# Margin comments on the threshold of a filler contact network

**Comment 1. At the statement of the result.** Particles sit on the nodes of a lattice in which every node has $z>2$ neighbours. Each pair of neighbours shares one contact. A fraction $p$ of the contacts, chosen independently at random, has thermal conductance $g_0$, and the rest are open. Single-bond self-consistency replaces this random network by a uniform one whose contacts all have the conductance

$$g_m=g_0\,\frac{p-2/z}{1-2/z}\quad\text{for } p\ge \frac2z,\qquad g_m=0\quad\text{for } p\le\frac2z .$$

The comments below supply the steps between the premises and these two lines.

**Comment 2. At "network of contacts": the premises and signs.**

- Each particle is isothermal, so one temperature belongs to each node.
- Heat passes between particles through contacts alone; the space between the particles conducts nothing.
- The state is steady, and conductances do not depend on temperature.
- A contact between nodes $A$ and $B$ carries the heat flow $g\,(T_A-T_B)$ from $A$ to $B$. Conductances are in W/K.
- The lattice is symmetric in this sense: any contact can be carried onto any other by a symmetry of the lattice.

To keep all sums finite, take first a connected periodic piece with $N$ nodes that has the same symmetry, and let $N\to\infty$ afterwards. For the simple cubic lattice this piece is an $n\times n\times n$ block with opposite faces joined and $n\ge3$. Translations and exchanges of the axes carry each of its contacts onto each other one.

**Comment 3. At "the conductance between neighbours is $zg_m/2$".** A count of traces on the finite piece, followed by the limit $N\to\infty$, gives this value.

Let all contacts have conductance $g_m$. For a contact $b$ between $A$ and $B$, let $u_b$ be the column vector with $+1$ at $A$, $-1$ at $B$ and zeros elsewhere. Then $u_b^{\mathsf T}T=T_A-T_B$, and the net heat leaving the nodes is $LT$ with

$$L=g_m\sum_b u_b u_b^{\mathsf T}.$$

The form $T^{\mathsf T}LT=g_m\sum_b(u_b^{\mathsf T}T)^2$ vanishes only if all neighbours have equal temperatures. Since the network is connected, the null space of $L$ consists of the constant vectors, and $L$ has rank $N-1$.

Inject a heat flow $Q$ at $A$ and withdraw it at $B$. The balance is $LT=Qu_b$. Because $u_b$ is orthogonal to the constant vectors, the solution is $T=QL^{+}u_b$ plus a constant, where $L^{+}$ is the pseudo-inverse. The thermal resistance between the two nodes, with the whole network taking part, is therefore

$$R_b=\frac{u_b^{\mathsf T}T}{Q}=u_b^{\mathsf T}L^{+}u_b .$$

Now sum over all contacts:

$$\sum_b g_mR_b=\operatorname{tr}\Big(L^{+}\,g_m\sum_b u_bu_b^{\mathsf T}\Big)=\operatorname{tr}(L^{+}L)=N-1 .$$

The last equality holds because $L^{+}L$ is the projector on a space of dimension $N-1$. There are $Nz/2$ contacts, since each of the $N$ nodes has $z$ and each contact is counted twice. By symmetry all $R_b$ are equal, hence

$$R_b=\frac{2}{z\,g_m}\Big(1-\frac1N\Big)\;\longrightarrow\;\frac{2}{z\,g_m}\qquad(N\to\infty).$$

The finite formula can be tried on a cube whose 12 edges have unit conductance. There $z=3$ and $N=8$, and the resistance across an edge is $\tfrac23\cdot\tfrac78=\tfrac7{12}$.

**Comment 4. At "the rest of the network".** The conductance $1/R_b=zg_m/2$ contains the direct contact $g_m$ in parallel with all other paths from $A$ to $B$. Parallel conductances add, so the other paths contribute

$$G_{\text{rest}}=\frac{z}{2}g_m-g_m=w\,g_m,\qquad w=\frac z2-1 .$$

The premise $z>2$ makes $w$ positive. $G_{\text{rest}}$ does not depend on what is later put in the place of the direct contact.

**Comment 5. At "replace one contact".** In the uniform network let a steady background flow produce the drop $D_k$ across contact $k$. Heat balance at every node reads

$$\sum_k g_m D_k u_k=0 .$$

Change contact $b$ from $g_m$ to $g$ and keep the imposed mean gradient. The temperatures shift by a vector $\tau$, and the drops become $D_k+u_k^{\mathsf T}\tau$. With $g_k=g_m$ for $k\ne b$ and $g_b=g$, the new balance is

$$\sum_k g_k\,(D_k+u_k^{\mathsf T}\tau)\,u_k=0 .$$

Subtract the old balance from the new one:

$$\Big(\sum_k g_k u_ku_k^{\mathsf T}\Big)\tau=(g_m-g)\,D_b\,u_b .$$

The bracket is the balance matrix of the altered network. The right-hand side is a heat flow $(g_m-g)D_b$ injected at $A$ and withdrawn at $B$. So the shift of the temperatures is the response of the altered network to this one source pair. Between $A$ and $B$ the altered network has the conductance $g+wg_m$, which gives

$$u_b^{\mathsf T}\tau=D_b\,\frac{g_m-g}{g+w\,g_m}.$$

The full drop across the altered contact, written $\theta(g)$ with $D$ for $D_b$, is

$$\theta(g)=D+u_b^{\mathsf T}\tau=D\,\frac{(w+1)\,g_m}{g+w\,g_m}.$$

The sign can be read off: a contact with $g<g_m$ has a drop larger than $D$.

**Comment 6. At "the average disturbance must vanish".** Two conditions could be asked of $g_m$. The drops could average to the background value, or the mean heat flow could equal $g_m$ times the mean drop. They must agree if the name "effective conductance" is to be justified.

First, the two averages have a meaning in the random network itself. Take a simple cubic slab with $n$ contacts in series along the gradient and $m^2$ parallel columns, with its end faces at fixed temperatures and its sides insulated. Let open contacts have a tiny positive conductance for the moment, so that every node has a definite temperature.

- Along each column the drops add up to the applied difference. The mean drop over all axial contacts is thus the applied difference divided by $n$, in every random configuration. This is $D$.
- In the steady state the same total heat flow $Q$ crosses every layer of axial contacts. Their mean flow is thus $Q/m^2$.

The effective conductance, defined by $Q=m^2g_mD$, is therefore the mean flow divided by the mean drop.

The self-consistent premise now enters. The drop across a contact of conductance $g$ is taken to be $\theta(g)$, as if all its surroundings were the uniform network. With angle brackets for the average over the distribution of $g$, the formula of Comment 5 gives

$$\langle\theta-D\rangle=D\Big\langle\frac{g_m-g}{g+wg_m}\Big\rangle,\qquad
\langle(g_m-g)\,\theta\rangle=(w+1)\,g_m\,D\Big\langle\frac{g_m-g}{g+wg_m}\Big\rangle .$$

For $g_m>0$ and $D\neq0$ both left-hand sides vanish together. The two conditions are one:

$$\Big\langle\frac{g_m-g}{g+w\,g_m}\Big\rangle=0 .$$

The background drop has cancelled, so the strength of the gradient does not enter.

**Comment 7. At "inserting the two kinds of contact".** With probability $p$ the contact has $g=g_0$, and with probability $1-p$ it has $g=0$. For $g_m>0$ the condition becomes

$$p\,\frac{g_m-g_0}{g_0+w\,g_m}+(1-p)\,\frac1w=0 .$$

Multiply by $w\,(g_0+wg_m)$, which is positive:

$$p\,w\,(g_m-g_0)+(1-p)(g_0+w\,g_m)=0 .$$

The terms in $g_m$ add to $wg_m$, because $p+(1-p)=1$. The terms in $g_0$ add to $-g_0\,[p(w+1)-1]$. Hence

$$g_m=g_0\,\frac{p(w+1)-1}{w}=g_0\,\frac{pz/2-1}{z/2-1}=g_0\,\frac{p-2/z}{1-2/z}.$$

At $p=1$ this returns $g_0$. It is positive for $p>2/z$, in agreement with the assumption $g_m>0$. For $p\le2/z$ there is no positive solution, and the next comment settles what takes its place.

**Comment 8. At "and zero below the threshold".** Putting $g=0$ and $g_m=0$ together into the averaged condition produces $0/0$. Give the poor contacts instead the conductance $\varepsilon g_0$ with $0<\varepsilon<1$, and write $x=g_m/g_0$. The condition is

$$p\,\frac{x-1}{1+wx}+(1-p)\,\frac{x-\varepsilon}{\varepsilon+wx}=0 .$$

For $x>0$ both denominators are positive. Clearing them and collecting powers of $x$ gives

$$w x^2-Bx-\varepsilon=0,\qquad B=\Big(\frac{pz}{2}-1\Big)+\varepsilon\Big(\frac{(1-p)z}{2}-1\Big).$$

The product of the two roots is $-\varepsilon/w<0$, so there is one positive root:

$$x=\frac{B+\sqrt{B^2+4w\varepsilon}}{2w}.$$

Let $\varepsilon\to0$. Then $B\to B_0=pz/2-1$ and $x\to(B_0+|B_0|)/(2w)$. This is $B_0/w$ for $p\ge2/z$, which is the line of Comment 7, and zero for $p\le2/z$. Both branches of the result thus come from the same root.

At $p=2/z$ itself, $B$ is proportional to $\varepsilon$, while the square root is governed by $4w\varepsilon$. Therefore $x/\sqrt\varepsilon\to1/\sqrt w$. At the threshold the effective conductance goes to zero as the square root of the residual conductance.

How does the residual conductance of the poor contacts alter the threshold? The plot shows the positive root $x=g_m/g_0$ against $p$ for $z=6$, in the limit $\varepsilon\to0$ and for $\varepsilon=$ 0.01 and 0.1. In the limit the two straight branches meet in a corner at $p=2/z$, while a finite $\varepsilon$ rounds the corner and leaves a positive conductance below it.

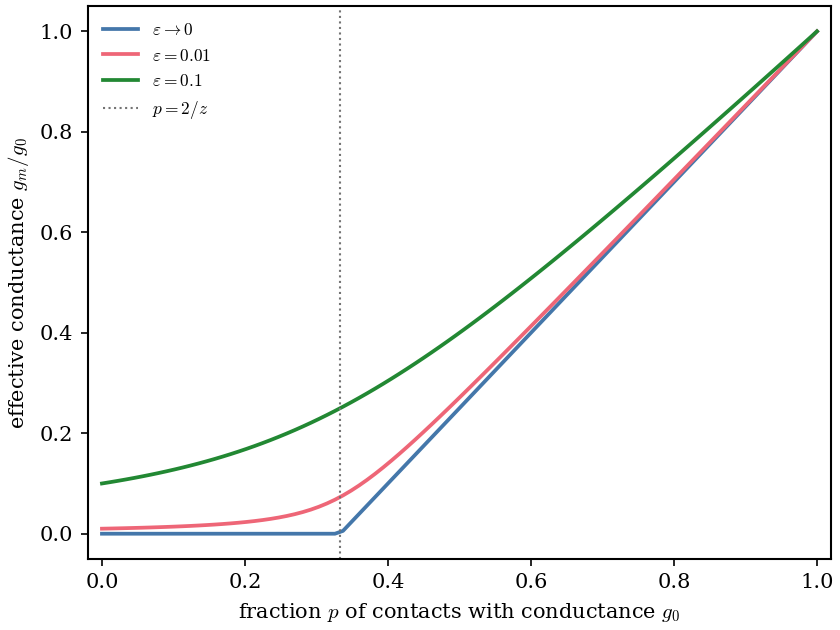

**Comment 9. At "$p=2/z$": what the number counts.** The mean number of conducting contacts on a particle is $pz$. At the threshold it equals 2. The total number of conducting contacts is $pNz/2$ on average, and at the threshold it equals the number $N$ of particles.

The derivation has nowhere asked whether a conducting path crosses the sample. The value $2/z$ is the zero of the self-consistent conductance, and this is the sense of "threshold" here.

**Comment 10. At "the result is a straight line in $p$".** The drops explain the straight line. Put $g=0$ into $\theta(g)$:

$$\frac{\theta(0)}{D}=\frac{w+1}{w}=\frac{z}{z-2}.$$

The conductance $g_m$ has cancelled, so above the threshold the mean drop across an open contact is the same multiple of $D$ at every $p$. Since the drops average to $D$, the conducting contacts hold the remainder:

$$p\,\frac{\theta(g_0)}{D}=1-(1-p)\,\frac{z}{z-2}.$$

Heat flows through the conducting contacts alone, so $g_mD=p\,g_0\,\theta(g_0)$, and

$$\frac{g_m}{g_0}=1-(1-p)\,\frac{z}{z-2}=\frac{p-2/z}{1-2/z}.$$

Each opened contact withdraws the same share of the total drop from the conducting ones. The conductance reaches zero when the open contacts take up the whole of it. The same relation gives the drop across a conducting contact as $\theta(g_0)=D\,g_m/(p\,g_0)$.

**Comment 11. At "conductivity of the composite".** The slab of Comment 6 has the cross-section $m^2a^2$ and the length $na$, where $a$ is the spacing of the particle centres. Fourier's law for a uniform medium with conductivity $\kappa$ and the applied difference $nD$ gives

$$Q=\kappa\,m^2a^2\,\frac{nD}{na}=\kappa\,m^2a\,D .$$

Comparison with $Q=m^2g_mD$ gives $\kappa=g_m/a$. For the simple cubic network $z=6$ and $w=2$, so that

$$\kappa=\frac{g_0}{a}\,\frac{3p-1}{2}\quad\text{for }p\ge\frac13,\qquad \kappa=0\quad\text{for }p\le\frac13 .$$

**Comment 12. At the numerical illustration: a partly sintered copper bed.** Consider a model bed of copper particles on a simple cubic network with the spacing $a=$ 500 nm. A sintered neck has the assumed conductance $g_0=$ 2 × 10⁻⁵ W/K, and an unsintered contact is open. The sintered fraction is $p=$ 0.6. A heat flux $q=$ 100 W/cm² crosses the bed along a cubic axis.

The mean number of sintered necks on a particle is $6p=$ 3.60, above the threshold value 2. The effective contact conductance and the conductivity follow in turn:

$$\frac{g_m}{g_0}=\frac{3p-1}{2}=0.400,\qquad \kappa=\frac{g_m}{a}=16\ \text{W/(m K)} .$$

With every contact sintered, the same model has $g_0/a=$ 40 W/(m K).

One column of particles carries the heat flow $qa^2$ on average. The drops per lattice spacing are then:

| Quantity | Formula | Value in K |
|---|---|---|
| Mean drop | $D=qa^2/g_m$ | 0.0312 |
| Drop across an open contact | $\tfrac32D$ | 0.0469 |
| Drop across a sintered neck | $D\,g_m/(p\,g_0)$ | 0.0208 |

A sintered neck along the gradient carries 4.17 × 10⁻⁷ W. Multiplied by the fraction $p$, this is 2.50 × 10⁻⁷ W, which equals the mean flow $qa^2$ per column. These values belong to the model bed with the assumed neck conductance. For this bed the self-consistent conductivity is $\kappa=$ 16 W/(m K), and it vanishes when the sintered fraction falls to $1/3$.